Flavour-polarised ground states in the flat chiral limit of twisted bilayer graphene

1. One-body premises

Valley K, two layers, two sublattices A and B. σ acts on sublattice, μ on layer. In layer blocks

H_K = [[ −iħv σ·∇ , T(r) ], [ T(r)† , −iħv σ·∇ ]],
T(r) = w Σ_j exp(−i q_j·r) (σx cos φ_j + σy sin φ_j), φ_j = 2π(j−1)/3, j = 1, 2, 3.

The q_j have equal length and sum to zero. Tunnelling between equal sublattices is absent: this is the chiral limit. Premises:

• v and w are such that at each moiré momentum k exactly two states have zero energy, separated from all other bands. This is the flat limit.
• The sample has N moiré cells, area Ω = NΩ_c and N allowed k. k is measured from the midpoint of the two layers' Dirac points, and the mesh is symmetric under k → −k. States at k and k+G are identified, G being a moiré reciprocal vector.
• Valley K′ is the image of K under C2z (r → −r, A ↔ B, layers kept). Spin gives two copies. In total there are 8 flat bands.

Sublattice basis. σz H_K σz = −H_K, so σz maps the zero-energy space at k to itself and the states can be chosen on A or on B. The operation ψ(r) → σx ψ(−r)* commutes with H_K, keeps k and exchanges A and B. Hence there is one zero mode on each sublattice, and we fix the phase of the B state by

ψ_B,k(r) = ψ_A,k(−r)*. (1)

Particle-hole map. Since T(−r) = T(r)†, the map (Pψ)(r) = iμy ψ(−r) gives P H_K P⁻¹ = −H_K. It keeps the sublattice and sends k to −k. Zero modes go to zero modes.

Valley map. C2z P acts locally in r. It takes the A state at k in K to iμy ψ_A,k(r) on sublattice B of K′, again at k. The B state of K goes likewise to sublattice A of K′. These images define the basis in K′.

2. Form factors

Let χ = + denote (K,A) and (K′,B), and χ = − denote (K,B) and (K′,A). With two spins, each χ has four flavours f = 1…4. Define

M_χ(k,Q) = ⟨ψ_χ,k−Q| exp(−iQ·r) |ψ_χ,k⟩, M_χ(k,0) = 1.

Hermitian conjugation gives M_χ(k,Q)* = M_χ(k−Q,−Q).

(i) Diagonal in χ and f. The density conserves sublattice and spin. Premise: its intervalley part is dropped, and both layers couple to the interaction in the same way.

(ii) Independent of f. Spin copies are identical, and iμy is a constant unitary matrix that drops out of the overlap.

(iii) M_−(k,Q) = M_+(k,Q)*. Insert (1) in the overlap and substitute r → −r.

(iv) S(G) ≡ Σ_k M_+(k,G) is real. P gives |ψ_A,−k(r)|² = |ψ_A,k(−r)|², summed over layers, hence M_+(−k,G) = M_+(k,G)*. The sum over a symmetric mesh is therefore real. By (iii), Σ_k M_−(k,G) = S(G) as well.

Chern numbers. Berry phases are phases of products of M_χ around small loops in k. By (iii) they are opposite for the two χ. Premise: the χ = + band has Chern number +1, which fixes the orientation. Then each band of sector χ has Chern number χ.

3. Projected Hamiltonian

d†_kχf creates an electron in a flat band. The projected density is

ρ_Q = Σ_kχf M_χ(k,Q) d†_{k−Q,χf} d_kχf.

Premise: remote bands are inert, and the interaction acts on the density measured from half filling of the flat bands. The half-filled background vanishes unless Q is a reciprocal vector G, where it is

½ · 4 · Σ_k [M_+(k,G) + M_−(k,G)] = 4 · S(G).

So δρ_Q = ρ_Q for Q ∉ {G}, δρ_G = ρ_G − 4 · S(G), and δρ_Q† = δρ_−Q. With V(Q) = V(−Q) ≥ 0 and no kinetic term,

H = [1/(2NΩ_c)] Σ_Q V(Q) δρ_Q† δρ_Q ≥ 0. (2)

Positivity: the expectation value of each term is V(Q)/(2NΩ_c) times the squared norm of δρ_Q|Φ⟩.

Symmetry. By (i) and (ii), ρ_Q is unchanged by d_kχf → Σ_f′ U^χ_ff′ d_kχf′, with one k-independent unitary 4×4 matrix for each χ. Hence H has U(4) × U(4) symmetry.

4. Eigenstates

Fill ν₊ whole bands of sector + and ν₋ whole bands of sector −, with 0 ≤ ν± ≤ 4:

|Ψ⟩ = Π_k Π_{f≤ν₊} d†_k+f Π_{f≤ν₋} d†_k−f |0⟩.

The electron number is (ν₊+ν₋)N. Filling ν is counted per moiré cell from neutrality, so

ν₊ + ν₋ = ν + 4, C = ν₊ − ν₋. (3)

Case Q ∉ {G}. Each term of ρ_Q moves an electron from k to a different momentum in the same band. In an empty band there is nothing to move. In a filled band the target is occupied. Hence δρ_Q|Ψ⟩ = 0.

Case Q = G. Each term is a number operator, so

δρ_G|Ψ⟩ = (ν₊ + ν₋ − 4) S(G)|Ψ⟩ = ν S(G)|Ψ⟩. (4)

Step (iv) is what makes the eigenvalue independent of C. Therefore H|Ψ⟩ = E_ν|Ψ⟩ with

E_ν = [ν²/(2NΩ_c)] Σ_G V(G) S(G)². (5)

|Ψ⟩ is an eigenstate at each integer ν, and states of different C at the same ν are degenerate. U(4) × U(4) rotations give further eigenstates of the same energy.

5. Ground states

ν = 0. E_0 = 0 and H ≥ 0, so the states with ν₊ + ν₋ = 4 are ground states. Nothing further is needed.

ν ≠ 0. Now E_ν may be positive and H ≥ 0 does not suffice. Add a premise: for each G with V(G) > 0, at least one of the following holds.

(a) Flat metric condition: M_+(k,G) = ξ(G), independent of k.
(b) Uniform density: S(G) = 0.

G = 0 satisfies (a) with ξ = 1.

Under (a), S(G) = Nξ(G), so ξ is real by (iv), and M_− = ξ too by (iii). With N̂ the electron number operator, ρ_G = ξ(G)N̂ and

δρ_G = ξ(G)(N̂ − 4 · N).

At fixed filling N̂ − 4 · N = νN, so this term of H is the number V(G)ν²S(G)²/(2NΩ_c) in every state of the sector.

The other terms, those with Q ∉ {G} or with G of type (b), are non-negative and vanish on |Ψ⟩. In the sector of filling ν this gives

H ≥ E_ν, with equality on |Ψ⟩. (6)

So under (a) or (b) the band-filled states are ground states at every integer ν from −4 to 4. If (a) holds for all G, this is the statement under the flat metric condition.

6. One added electron and one added hole

Let k lie in an empty band of sector χ and k′ in a filled band of sector χ′.

Electron, Q ∉ {G}. Because δρ_Q|Ψ⟩ = 0, the commutator of ρ_Q with d†_k gives

δρ_Q d†_k|Ψ⟩ = M_χ(k,Q) d†_{k−Q}|Ψ⟩.

Applying δρ_Q† = δρ_−Q multiplies by M_χ(k−Q,−Q) = M_χ(k,Q)* and restores d†_k. Result: |M_χ(k,Q)|² d†_k|Ψ⟩.

Hole, Q ∉ {G}. Likewise

δρ_Q d_k′|Ψ⟩ = −M_χ′(k′+Q,Q) d_{k′+Q}|Ψ⟩,

and δρ_Q† returns |M_χ′(k′+Q,Q)|² d_k′|Ψ⟩.

Q = G. The eigenvalues of δρ_G are νS(G) + M_χ(k,G) for the electron state and νS(G) − M_χ′(k′,G) for the hole state.

Both states are thus eigenstates of H, with energies E₊ and E₋. In E₊ + E₋ − 2E_ν the reciprocal vectors leave cross terms

2νS(G) Re[M_χ(k,G) − M_χ′(k′,G)].

These vanish under (a), where both form factors equal ξ, and under (b), where S = 0. Hence

Δ₁ ≡ E₊ + E₋ − 2E_ν = [1/(2NΩ_c)] Σ_Q V(Q) [ |M_χ(k,Q)|² + |M_χ′(k′+Q,Q)|² ]. (7)

Δ₁ is the one-particle gap: the cost of one electron and one hole in separate samples, within the states d†_k|Ψ⟩ and d_k′|Ψ⟩. Excitations that also flip flavours are not covered by (7).

7. Numerical illustration: the insulators at |ν| = 2

Fillings. Equation (3) gives ν₊ + ν₋ = 2 or 6. The pairs (ν₊,ν₋) with C = 0, 2 or −2 are

ν = −2: (1,1) has C = 0; (2,0) has C = 2; (0,2) has C = −2.
ν = +2: (3,3) has C = 0; (4,2) has C = 2; (2,4) has C = −2.

At ν = −2 the pairs listed are all that exist. At ν = +2 the bound ν± ≤ 4 leaves the same three values of C.

Model bands. Sections 3 to 6 used properties (i) to (iv), zero bandwidth and (a) or (b). A model with these properties is as follows. Sector + is the lowest Landau level of a fictitious field with one flux quantum per moiré cell, sector − that of the opposite field, related by (1), with four flavours each. The magnetic length ℓ obeys 2πℓ² = Ω_c. The common level energy is set to zero.

• Write r = R + η, with R the guiding centre and η the cyclotron coordinate. They commute. In the lowest level each component of η is Gaussian with variance ℓ²/2, so exp(−iQ·η) averages to exp(−Q²ℓ²/4).
• exp(−iQ·R) is unitary within the level and takes k to k−Q. There is one state per k, so |M_χ(k,Q)|² = exp(−Q²ℓ²/2) for both χ.
• For N → ∞ a filled level is invariant under all magnetic translations. Its density is uniform and S(G) = 0 for G ≠ 0, which is condition (b).

Interaction. The electron sheet lies midway between two grounded planes at distance d, in a medium of relative permittivity ε_r. At wavevector Q the potential varies as sinh(Q(d−|z|)). Matching the field jump at z = 0 to the sheet charge gives

V(Q) = e² tanh(Qd)/(2ε₀ε_r Q), V(0) = e²d/(2ε₀ε_r).

Energy per cell. In (5) only G = 0 survives, with S(0) = N:

E_ν/N = ½ν² V(0)/Ω_c. (8)

Gap. For N → ∞, Σ_Q → Ω∫d²Q/(2π)². The two terms of (7) are equal, and with x = Qℓ

Δ₁ = ∫ d²Q/(2π)² V(Q) exp(−Q²ℓ²/2) = [e²/(4πε₀ε_rℓ)] J,
J = ∫₀^∞ tanh(xd/ℓ) exp(−x²/2) dx. (9)

Numbers. Assumed model parameters: triangular moiré period L = 13 nm, gate distance d = 10 nm, ε_r = 6.

Ω_c = (√3/2)L² = 146 nm²
ℓ = √(Ω_c/2π) = 4.83 nm
|ν|/Ω_c = 1.37 × 10¹² cm⁻², the carrier density from neutrality
V(0)/Ω_c = 103 meV
E_ν/N = 206 meV per moiré cell
J = 0.940
Δ₁ = 46.8 meV

Check on size: tanh < 1 implies J < √(π/2), so Δ₁ must lie below √(π/2) e²/(4πε₀ε_rℓ) = 62.3 meV, and it does.

The gap Δ₁ rises steeply with d while the gates are close, then levels off towards the upper bound. The plot shows Δ₁ from (9) against the gate distance d, with L = 13 nm and ε_r = 6 held fixed. At the assumed d = 10 nm, marked by the vertical line, the gap is still clearly reduced by the gates.

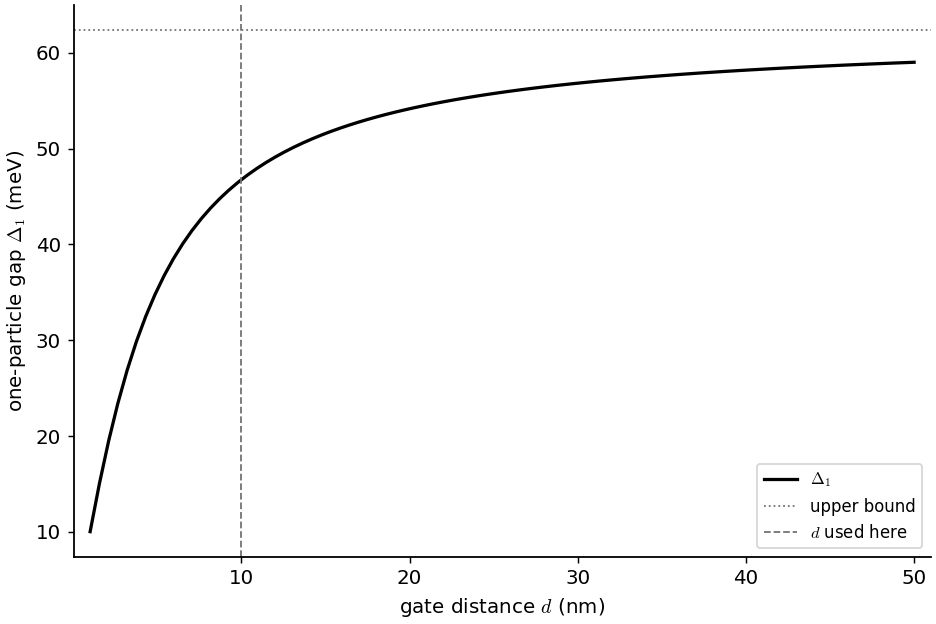

Equation (8) contains ν² and no C, and |M_χ|² is the same in both sectors. In this model the states with C = 0, 2 and −2 at each filling with |ν| = 2 are therefore degenerate ground states with the same one-particle gap of 46.8 meV.